# Driving force for electron transfer to an onium cation in a film: limits and scaling

## 1. Premises and conventions

An excited sensitizer $D^*$ gives one electron to the onium cation $A^+$ of a photoacid generator $A^+X^-$:

$$D^*+A^+\to D^++A .$$

$\Delta G$ is the free energy of the products minus that of the reactants, per pair. The driving force is $-\Delta G$, and the step is downhill when $\Delta G<0$. Units are SI, $e>0$ is the elementary charge, and permittivities other than $\varepsilon_0$ are relative. Write $K=e^2/(4\pi\varepsilon_0)$ = 1.44 eV nm.

- **P1.** $E_{\rm ox}$ and $E_{\rm red}$ are the standard reduction potentials of the couples $D^+/D$ and $A^+/A$. Both refer to free ions in one reference solvent of permittivity $\varepsilon_{\rm ref}$, and to one reference electrode. $A$ is the intact neutral radical; its fragmentation and the release of acid lie outside $\Delta G$.
- **P2.** The zero–zero transition energy $E_{00}$ is taken as the free energy of relaxed $D^*$ above $D$, the same in solvent and film.
- **P3.** Donor and acceptor are conducting spheres of radii $r_D$ and $r_A$. The radii and the non-electrostatic part of solvation do not depend on charge or excitation.
- **P4.** Solvent and film are uniform linear dielectrics without mobile screening charge. The film has static permittivity $\varepsilon_f$, and its polarization is in equilibrium with the charges.
- **P5.** The centres are fixed at a distance $R\ge r_D+r_A$. The partners interact as point charges and do not polarize each other.
- **P6.** The anion is a spectator: its interaction with the positive charge is the same before and after transfer.

Sections 8, 9 and 10 lift P5, P6 and the equilibrium condition of P4, one at a time.

## 2. The driving force

In the reference solvent, oxidizing $D$ costs $eE_{\rm ox}$ and reducing $A^+$ costs $-eE_{\rm red}$. The zero of the electrode scale cancels in the sum. Starting from $D^*$ supplies $E_{00}$, so

$$\Delta G_0=e(E_{\rm ox}-E_{\rm red})-E_{00}. \tag{1}$$

Charging a sphere of radius $r$ reversibly in a medium of permittivity $\varepsilon$ takes the Born work

$$\int_0^q\frac{q'\,dq'}{4\pi\varepsilon_0\varepsilon r}=\frac{q^2}{8\pi\varepsilon_0\varepsilon r}.$$

Moving a sphere of charge $ze$ from solvent to film therefore has the electrostatic cost

$$\frac{z^2K\chi}{2r},\qquad \chi=\frac1{\varepsilon_f}-\frac1{\varepsilon_{\rm ref}}. \tag{2}$$

Let the acceptor's charge number go from a general $z$ to $z-1$. Follow a cycle: separate the reactants, move them to the solvent, react, return the products to the film, and bring them to the distance $R$. The non-electrostatic costs cancel by P3. Separating the reactants costs nothing, because $D^*$ is neutral. The donor contributes $K\chi/(2r_D)$, the acceptor contributes $[(z-1)^2-z^2]K\chi/(2r_A)$, and the last step adds the Coulomb energy of the products:

$$\Delta G_z=\Delta G_0+\frac{K\chi}{2}\left(\frac1{r_D}+\frac{1-2z}{r_A}\right)+\frac{(z-1)K}{\varepsilon_fR}. \tag{3}$$

For a neutral acceptor, $z=0$, the Born terms add and the products attract. For the onium cation, $z=1$:

$$\boxed{\Delta G=e(E_{\rm ox}-E_{\rm red})-E_{00}+\frac{e^2}{8\pi\varepsilon_0}\left(\frac1{r_D}-\frac1{r_A}\right)\left(\frac1{\varepsilon_f}-\frac1{\varepsilon_{\rm ref}}\right)} \tag{4}$$

The product $A$ is neutral, so there is no Coulomb attraction between the products, and (4) does not contain $R$. Call its last term the medium shift:

$$S=b\chi,\qquad b=\frac K2\left(\frac1{r_D}-\frac1{r_A}\right).$$

For $\varepsilon_f<\varepsilon_{\rm ref}$ and $r_D<r_A$, $S$ is positive. The charge then moves to the smaller sphere, which loses more solvation in the film, and the driving force falls.

## 3. Dimensional analysis

The potentials and $E_{00}$ enter through $\Delta G_0$. The charge and the permittivities enter through $K/\varepsilon_f$ and $K/\varepsilon_{\rm ref}$. With $\Delta G$, $k_BT$, $r_D$ and $r_A$ there are seven quantities, built from two dimensions, energy and length. Buckingham's theorem gives five independent groups:

$$g=\frac{\Delta G}{k_BT},\quad g_0=\frac{\Delta G_0}{k_BT},\quad \Lambda=\frac{\ell}{2r_D},\quad \rho=\frac{r_D}{r_A},\quad \eta=\frac{\varepsilon_f}{\varepsilon_{\rm ref}}.$$

Here $\ell=K/(\varepsilon_fk_BT)$ is the Bjerrum length, at which two elementary charges in the film interact with energy $k_BT$. Equation (4) becomes

$$g=g_0+\Lambda(1-\rho)(1-\eta). \tag{5}$$

- The shift vanishes for matched radii, $\rho=1$, and for matched media, $\eta=1$.
- Multiplying both radii by $s$ divides $S$ by $s$. So does multiplying both permittivities by $s$.
- At fixed $\Delta G_0$, radii and permittivities, $\Delta G$ is independent of $T$ and $g\propto1/T$.

Two kinds of crossover are used below. At a **thermal crossover** a term equals $k_BT$ in magnitude. At a **sign crossover** the total free-energy change is zero. When a radius or permittivity is varied, $\Delta G_0$ is held fixed.

## 4. The model film

The model stands for pyrene and a triarylsulfonium salt in a methacrylate film at 300 K. All parameters in the table are assumed, so every result below belongs to the model.

| Assumed parameter | Value |
|---|---|
| $E_{\rm ox}$, donor | 1.2 V |
| $E_{\rm red}$, sulfonium cation | −1.5 V |
| $E_{00}$ | 3.3 eV |
| $r_D$ | 0.35 nm |
| $r_A$ | 0.40 nm |
| $R$ | 1.0 nm |
| $\varepsilon_f$ | 3 |
| $\varepsilon_{\rm ref}$ | 36 |

The scales are $k_BT$ = 25.9 meV and $\ell$ = 18.6 nm. The groups are $g_0$ = −23.2, $\Lambda$ = 26.5, $\rho$ = 0.875 and $\eta$ = 0.0833.

Equation (1) gives $\Delta G_0$ = −0.600 eV. By (2), moving $D^+$ into the film costs 0.629 eV and moving $A^+$ costs 0.550 eV. Their difference is $S$ = 78.6 meV, and

$\Delta G$ = −0.521 eV, or $g$ = −20.2.

With the same parameters and $z=0$, (3) gives 0.0986 eV, which is uphill. In this model the charge of the acceptor decides the sign of the driving force.

## 5. Excitation energy and temperature

$\Delta G$ is linear in $E_{00}$ with slope $-1$. The sign crossover is at

$$E_{00}^*=e(E_{\rm ox}-E_{\rm red})+S .$$

The model has $E_{00}^*$ = 2.78 eV, a zero–zero wavelength $hc/E_{00}^*$ of 446 nm. In the reference solvent, where $S=0$, the threshold is 459 nm.

To find the width of this crossover, let the reactant and product pairs form a two-state system in equilibrium, without decay or fragmentation. The product fraction is $f=1/(1+e^{g})$. Expanding in $e^{g}$, $g$ and $e^{-g}$ in turn gives three regimes:

| Regime | Product fraction |
|---|---|
| $g\ll-1$ | $1-e^{g}+O(e^{2g})$ |
| $\lvert g\rvert\ll1$ | $\frac12-\frac g4+\frac{g^3}{48}+O(g^5)$ |
| $g\gg1$ | $e^{-g}-e^{-2g}+O(e^{-3g})$ |

Raising $f$ from $1/10$ to $9/10$ takes an increase of $2k_BT\ln9$ = 114 meV in $E_{00}$. This width is proportional to $T$, so $f$ tends to a step as $T\to0$.

The model lies in the first regime, with $1-f$ = 1.7 × 10⁻⁹. The medium shift multiplies the ratio $f/(1-f)$ by $e^{-S/k_BT}$ = 0.048.

## 6. Radii

Take $\varepsilon_f<\varepsilon_{\rm ref}$ in this section, so that $\chi>0$.

**Nearly matched radii.** Put $r_D=\bar r(1-\delta)$ and $r_A=\bar r(1+\delta)$. Then

$$S=\frac{K\chi}{\bar r}\,\frac{\delta}{1-\delta^2}=\frac{K\chi}{\bar r}\left(\delta+\delta^3+\dots\right). \tag{6}$$

The shift is odd in the mismatch $\delta$, and the linear term falls short of it by the fraction $\delta^2$. The model has $\delta$ = 0.0667 and a linear term of 78.2 meV.

**Large acceptor, $\rho\ll1$.** Here $S=\dfrac{K\chi}{2r_D}(1-\rho)$ saturates at the transfer cost of $D^+$, with relative correction $-\rho$. Half of the limiting value is reached at $r_A=2r_D$.

**Large donor, $\rho\gg1$.** Here $S=-\dfrac{K\chi}{2r_A}(1-1/\rho)$ saturates at minus the transfer cost of $A^+$, with relative correction $-1/\rho$. The film now increases the driving force.

**Sensitivity.** Differentiating $S$ gives

$$\frac{\partial\ln S}{\partial\ln r_D}=-\frac1{1-\rho},\qquad \frac{\partial\ln S}{\partial\ln r_A}=\frac{\rho}{1-\rho}.$$

The two add to $-1$, as the scaling in Section 3 requires, and each diverges as $\rho\to1$. The model values are −8.0 and 7.0. A small relative change in either radius is thus amplified in $S$.

**Thermal crossover.** Define $L=\ell(1-\eta)/2$, so that $S/k_BT=L(1/r_D-1/r_A)$. If both radii exceed $L$, then $|S|<k_BT$ for any mismatch. If $r_A<L$, that inequality holds in the window

$$\frac{r_A}{1+r_A/L}<r_D<\frac{r_A}{1-r_A/L},$$

whose width is $(2r_A^2/L)(1+r_A^2/L^2+\dots)$. The model has $L$ = 8.51 nm and a window from 0.382 to 0.420 nm. Its donor radius lies below the window.

**Sign crossover.** For $\Delta G_0<0$, setting (4) to zero gives

$$\frac1{r_D^*}=\frac1{r_A}+\frac{2|\Delta G_0|}{K\chi}.$$

The step is downhill for $r_D>r_D^*$. In the model $r_D^*$ = 0.191 nm.

## 7. Permittivities

The permittivities act through $\chi$, with the coefficient $b$ = 0.257 eV in the model.

**Film much less polar than the solvent, $\eta\ll1$.** Write $S=(b/\varepsilon_f)(1-\eta)$. The shift scales as $1/\varepsilon_f$, and the reference solvent enters as the relative correction $-\eta$. The model's leading term is $b/\varepsilon_f$ = 85.7 meV.

**Nearly matched media.** With $u=1-\eta$ and $|u|\ll1$,

$$S=\frac{b}{\varepsilon_{\rm ref}}\,\frac{u}{1-u}=\frac{b}{\varepsilon_{\rm ref}}\left(u+u^2+\dots\right).$$

**Film much more polar, $\eta\gg1$.** Now $S=-(b/\varepsilon_{\rm ref})(1-1/\eta)$. The shift saturates at $-b/\varepsilon_{\rm ref}$, which is −7.14 meV in the model.

**Thermal crossover.** For $b>0$, $S$ falls monotonically with $\varepsilon_f$ and passes $k_BT$ at

$$\varepsilon_T=\left(\frac1{\varepsilon_{\rm ref}}+\frac{k_BT}{b}\right)^{-1}.$$

The model has $\varepsilon_T$ = 7.79. Since also $b/\varepsilon_{\rm ref}<k_BT$, every film with $\varepsilon_f>\varepsilon_T$ has a driving force within $k_BT$ of the solvent value.

**Sign crossover.** For $b>0$ and $\varepsilon_f\ge1$, monotonicity gives

$$\Delta G_0-\frac b{\varepsilon_{\rm ref}}<\Delta G\le\Delta G_0+b\left(1-\frac1{\varepsilon_{\rm ref}}\right).$$

A sign crossover requires these bounds to enclose zero. In the model they are −0.607 and −0.350 eV. Both are negative, so under P1–P6 the step is downhill at every film permittivity.

## 8. Donor–acceptor distance

Replace P5 by the following premise. The charged partner acts as a point charge at its centre and polarizes the neutral sphere. The back-action of the induced charge on the charged sphere is omitted.

A charge $e$ at distance $R$ from a neutral conducting sphere of radius $a$ has two images. One is $-ea/R$, at $a^2/R$ from the centre toward the charge. The other is $+ea/R$, at the centre. Together they keep the sphere neutral and its surface an equipotential. The energy is half the charge times the potential of the images at its position:

$$W(a)=\frac{K}{2\varepsilon_f}\left(\frac{a}{R^2}-\frac{a}{R^2-a^2}\right)=-\frac{K}{2\varepsilon_f}\,\frac{a^3}{R^2(R^2-a^2)}.$$

Before transfer $A^+$ polarizes the donor, and afterwards $D^+$ polarizes $A$. The term to be added to (4) is $\Delta W=W(r_A)-W(r_D)$.

**Large distance.** The geometric series in $a^2/R^2$ gives

$$\Delta W=-\frac{K}{2\varepsilon_f}\left(\frac{r_A^3-r_D^3}{R^4}+\frac{r_A^5-r_D^5}{R^6}+\dots\right). \tag{7}$$

The distance dependence starts at $R^{-4}$. Every term has the sign of $r_D-r_A$, which is opposite to that of $S$ when $\chi>0$. Every term decays with $R$, so $|\Delta W|$ is largest at contact.

**Contact, $R=2\bar r$.** For small $\delta$, $\Delta W$ is $2\bar r\delta$ times the derivative

$$\frac{dW}{da}=-\frac{K}{2\varepsilon_f}\,\frac{a^2(3R^2-a^2)}{R^2(R^2-a^2)^2}$$

at $a=\bar r$. Comparison with (6) gives

$$\Delta W=-\frac{11}{36}\,\frac{K\delta}{\varepsilon_f\bar r}+O(\delta^3),\qquad \frac{\Delta W}{S}\to-\frac{11}{36(1-\eta)}.$$

The limiting ratio is independent of size and mismatch. For the model's $\eta$ it is −0.333, against −0.334 from the unexpanded expressions.

**Model values.** At contact, $R$ = 0.750 nm, $\Delta W$ is −26.3 meV. At $R$ = 1.0 nm it is −6.56 meV, of which the first term of (7) supplies −5.07 meV. Solving $|\Delta W|=k_BT$ puts the thermal crossover at 0.752 nm, within one percent of contact.

## 9. Position of the anion

Restore P5 and lift P6. Let one anion be a fixed point charge at distances $d_A$ and $d_D$ from the two centres, polarizing neither sphere. Its energy is $-K/(\varepsilon_fd_A)$ before transfer and $-K/(\varepsilon_fd_D)$ afterwards. The term to be added to (4) is

$$C=\frac K{\varepsilon_f}\left(\frac1{d_A}-\frac1{d_D}\right),\qquad d_D^2=d_A^2+R^2-2d_AR\cos\theta, \tag{8}$$

where $\theta$ is the angle at the acceptor between the directions to donor and anion.

P6 is the condition $C=0$. It is met by an anion at infinity, or by an equidistant anion, for which $\cos\theta_0=R/(2d_A)$. For $R>2d_A$ no such angle exists, and $C>0$ in every orientation.

**Remote anion, $d_A\gg R$.** The binomial expansion of $1/d_D$ gives

$$C=-\frac K{\varepsilon_f}\left[\frac{R\cos\theta}{d_A^2}+\frac{R^2(3\cos^2\theta-1)}{2d_A^3}+\dots\right].$$

The leading term is the energy of the transferred dipole $eR$ in the field of the anion.

**Thermal crossover.** For $d_A>R$, $|C|$ is largest at $\theta=0$, where $|C|/k_BT=\ell R/[d_A(d_A-R)]$. This equals one at

$$d_A^*=\frac R2+\sqrt{\frac{R^2}4+\ell R}=\sqrt{\ell R}+\frac R2+\dots,$$

the expansion being for $R\ll\ell$. Beyond $d_A^*$ the anion is a spectator to within $k_BT$ in every orientation. The model has $d_A^*$ = 4.84 nm; the two leading terms give 4.81 nm.

**Tight ion pair, $d_A\ll R$.** Expanding in $d_A/R$ instead,

$$C=\frac K{\varepsilon_f}\left[\frac1{d_A}-\frac1R-\frac{d_A\cos\theta}{R^2}-\dots\right].$$

The first term is the work of separating the positive charge from the anion. The second is a Coulomb attraction, between $D^+$ and $X^-$.

**Model values.** Assume an anion of radius 0.30 nm in contact with the cation, so that $d_A$ = 0.700 nm. The first three rows use $R$ = 1.0 nm.

| Geometry | $d_D$ (nm) | $C$ (eV) | $\Delta G+C$ (eV) |
|---|---|---|---|
| $\theta_0$ = 44.4° | 0.700 | 0 | −0.521 |
| $\theta=\pi/2$ | 1.22 | 0.292 | −0.229 |
| $\theta=\pi$ | 1.70 | 0.403 | −0.118 |
| $R\to\infty$ | $\infty$ | 0.686 | 0.164 |

**Sign crossover.** The last row is uphill, so the sign changes at a finite $d_D$. For $b>0$ and $\Delta G_0<0$, setting the sum of (4) and (8) to zero gives

$$d_D^*=\frac{K}{(b/\varepsilon_{\rm ref}-\Delta G_0)(\varepsilon_c-\varepsilon_f)},\qquad \varepsilon_c=\frac{b+K/d_A}{b/\varepsilon_{\rm ref}-\Delta G_0}.$$

For $\varepsilon_f<\varepsilon_c$, transfer is downhill when $d_D<d_D^*$ and uphill beyond. This range diverges as $(\varepsilon_c-\varepsilon_f)^{-1}$, and for $\varepsilon_f>\varepsilon_c$ transfer is downhill at every distance. The model has $\varepsilon_c$ = 3.81 and $d_D^*$ = 2.92 nm. In the limit $d_D\to\infty$ at fixed $d_A$, the bound anion thus creates a sign crossover at $\varepsilon_f=\varepsilon_c$ that is absent in Section 7.

The curve for $d_D\to\infty$ crosses zero at $\varepsilon_c$ = 3.81, while the curve for a spectator anion stays negative and varies little. The figure shows $\Delta G+C$ against $\varepsilon_f$ at the model's $\Delta G_0$, radii and $\varepsilon_{\rm ref}$, with $d_A$ = 0.700 nm and, for the two intermediate curves, $R$ = 1.0 nm. Because $C\propto1/\varepsilon_f$, the position of the anion can decide the sign in a weakly polar film but matters little in a polar one.

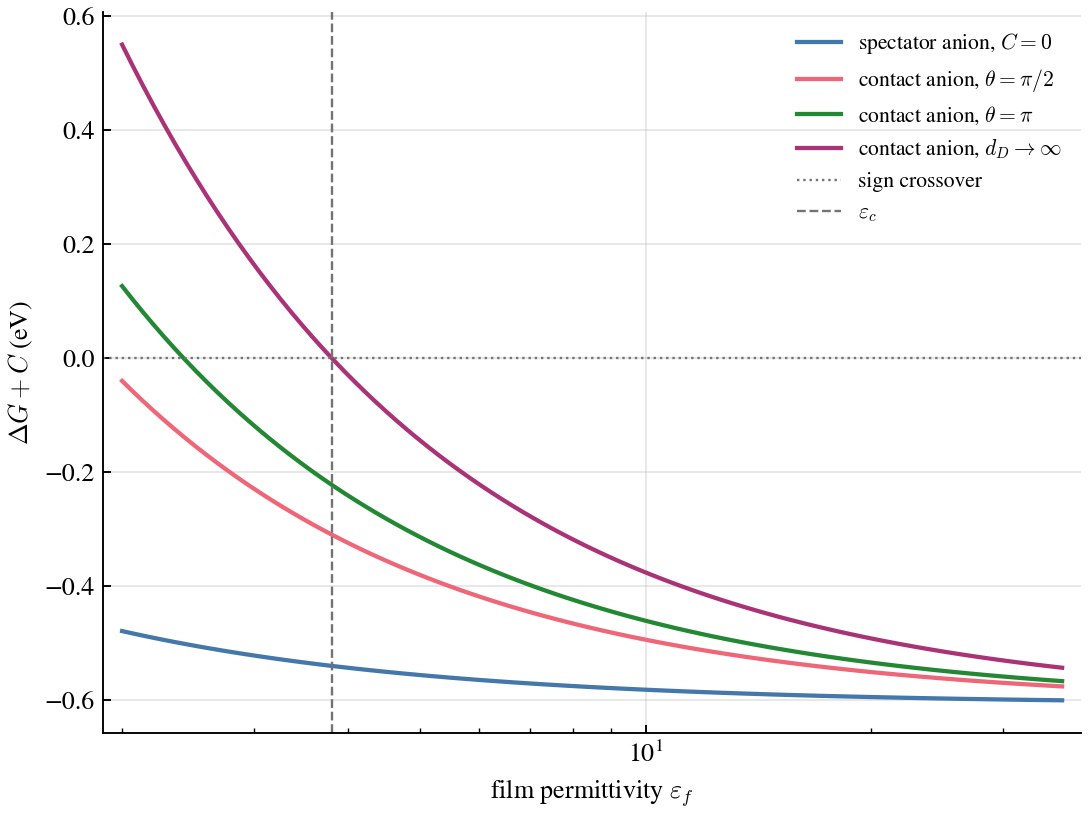

## 10. Frozen polarization

Restore P6 and split the response of the film into two parts. A fast part, of permittivity $\varepsilon_\infty\le\varepsilon_f$, follows the transfer. The slow remainder stays at its equilibrium value for the reactants.

Move a positive charge $xe$ from acceptor to donor, with $x$ running from 0 to 1. The initial charge is screened by $\varepsilon_f$ and the increment by $\varepsilon_\infty$. The potentials $\phi_D$ and $\phi_A$ of the spheres then obey

$$e(\phi_D-\phi_A)=\frac K{\varepsilon_f}\left(\frac1R-\frac1{r_A}\right)+\frac{xK\Gamma}{\varepsilon_\infty},\qquad \Gamma=\frac1{r_D}+\frac1{r_A}-\frac2R .$$

Integration over $x$ gives the work $b/\varepsilon_f+\lambda$, with the reorganization energy

$$\lambda=\frac{K\Gamma}2\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_f}\right). \tag{9}$$

The part $b/\varepsilon_f$ is already in (4), so the free-energy change in the frozen film is $\Delta G+\lambda$. Because $1/r_D+1/r_A\ge4/(r_D+r_A)\ge4/R$, $\Gamma$ is positive, and freezing cannot increase the driving force.

**Weak slow response.** With $v=1-\varepsilon_\infty/\varepsilon_f\ll1$, $\lambda=\dfrac{K\Gamma}{2\varepsilon_f}(v+v^2+\dots)$. At $v=0$, (4) is recovered.

**Strong slow response.** For $\varepsilon_f\gg\varepsilon_\infty$, $\lambda$ saturates at $K\Gamma/(2\varepsilon_\infty)$, with relative correction $-\varepsilon_\infty/\varepsilon_f$.

**Crossover with the medium shift.** For $S>0$, $\lambda=S$ at $1/\varepsilon_\infty=1/\varepsilon_f+2S/(K\Gamma)$. In the model this is $\varepsilon_\infty$ = 2.73, and below it $\lambda$ exceeds $S$.

**Model values.** An assumed $\varepsilon_\infty$ = 2.3 gives $\lambda$ = 0.245 eV and $\Delta G+\lambda$ = −0.276 eV. As $R\to\infty$ the sum rises to −0.130 eV, still downhill. Substituting $\varepsilon_\infty$ for $\varepsilon_f$ in (4) would add 26.1 meV instead of $\lambda$, because it also removes the slow polarization around the reactant cation.

## 11. Order of the terms

The model values are for $R$ = 1.0 nm, with the contact anion at $\theta=\pi/2$.

| Term | Origin | Vanishes for | Model (meV) |
|---|---|---|---|
| $S$ | Born solvation | $r_D=r_A$ or $\varepsilon_f=\varepsilon_{\rm ref}$ | 78.6 |
| $\Delta W$ | polarization of the neutral partner | $r_D=r_A$ or $R\to\infty$ | −6.56 |
| $C$ | anion | $d_D=d_A$ or $d_A\to\infty$ | 292 |
| $\lambda$ | frozen polarization | $\varepsilon_\infty=\varepsilon_f$ | 245 |

At this geometry $|\Delta W|<k_BT<S<\lambda<C$, and each correction, added alone to (4), leaves the step downhill. All four terms are homogeneous of degree $-1$ in the lengths, so enlarging the whole geometry by a factor $s$ divides each by $s$ and preserves their order. Matching the radii removes $S$ and $\Delta W$ but leaves $C$ and $\lambda$; under P1–P6 it makes the driving force in the film equal to that in the reference solvent.